# Two clocks for one energy account

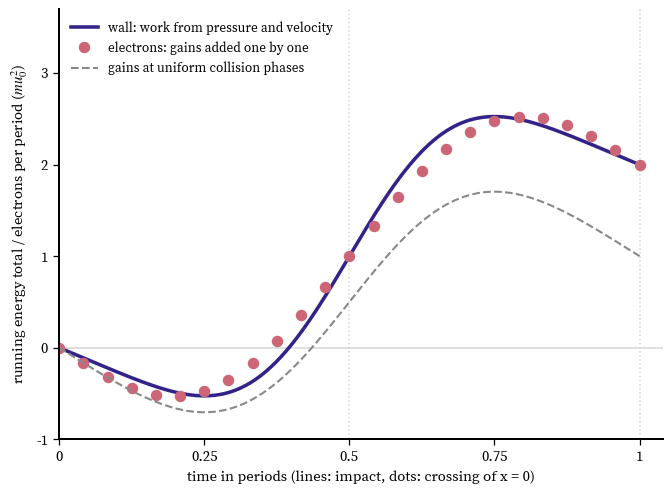

A stream of electrons, all with speed $v$, bounces off a hard wall that oscillates about $x=0$ with peak speed $u_0$. This is a simple model of the sheath edge in a radio-frequency discharge. The blue line adds up the work done by the wall, from pressure and velocity. The dots add up the energy gained by the electrons (mass $m$).

Read across the figure: find when each record reaches the same stage. Times are in periods, good to about 0.01.

| Stage | Blue line | Dots | Line minus dots |
|---|---:|---:|---:|
| lowest point | 0.25 | 0.20 | +0.05 |
| zero, rising | 0.40 | 0.36 | +0.04 |
| halfway mark | 0.50 | 0.50 | 0.00 |
| highest point | 0.75 | 0.80 | −0.05 |

The last column is the wall's position, written as a time. The line is dated by impact, the dots by when each electron would cross $x=0$ if no wall were in the way. When the wall stands beyond $x=0$, electrons reach it late; when it stands in front, they reach it early. The difference is the wall's displacement divided by $v$.

So two energy records yield a speed. The largest shift, 0.05 of a period $T$, gives a wall amplitude $s_0 = 0.05\,vT$. For a sinusoidal motion $u_0 = 2\pi s_0/T$, hence

$$\frac{v}{u_0} = \frac{1}{2\pi \times 0.05} \approx 3.$$

The calculation used a speed ratio of exactly 3, though the axes show only time and energy.

After a full period the wall is back at $x=0$, the shift is gone, and line and dots meet at the right edge. Their common height there is the mean gain per electron, in units of $mu_0^2$. Now read the end of the dashed curve, which spreads the impacts evenly over time. The ratio of the two heights shows what the wall's motion does by changing how many electrons arrive at each moment: more while it approaches them, fewer while it retreats.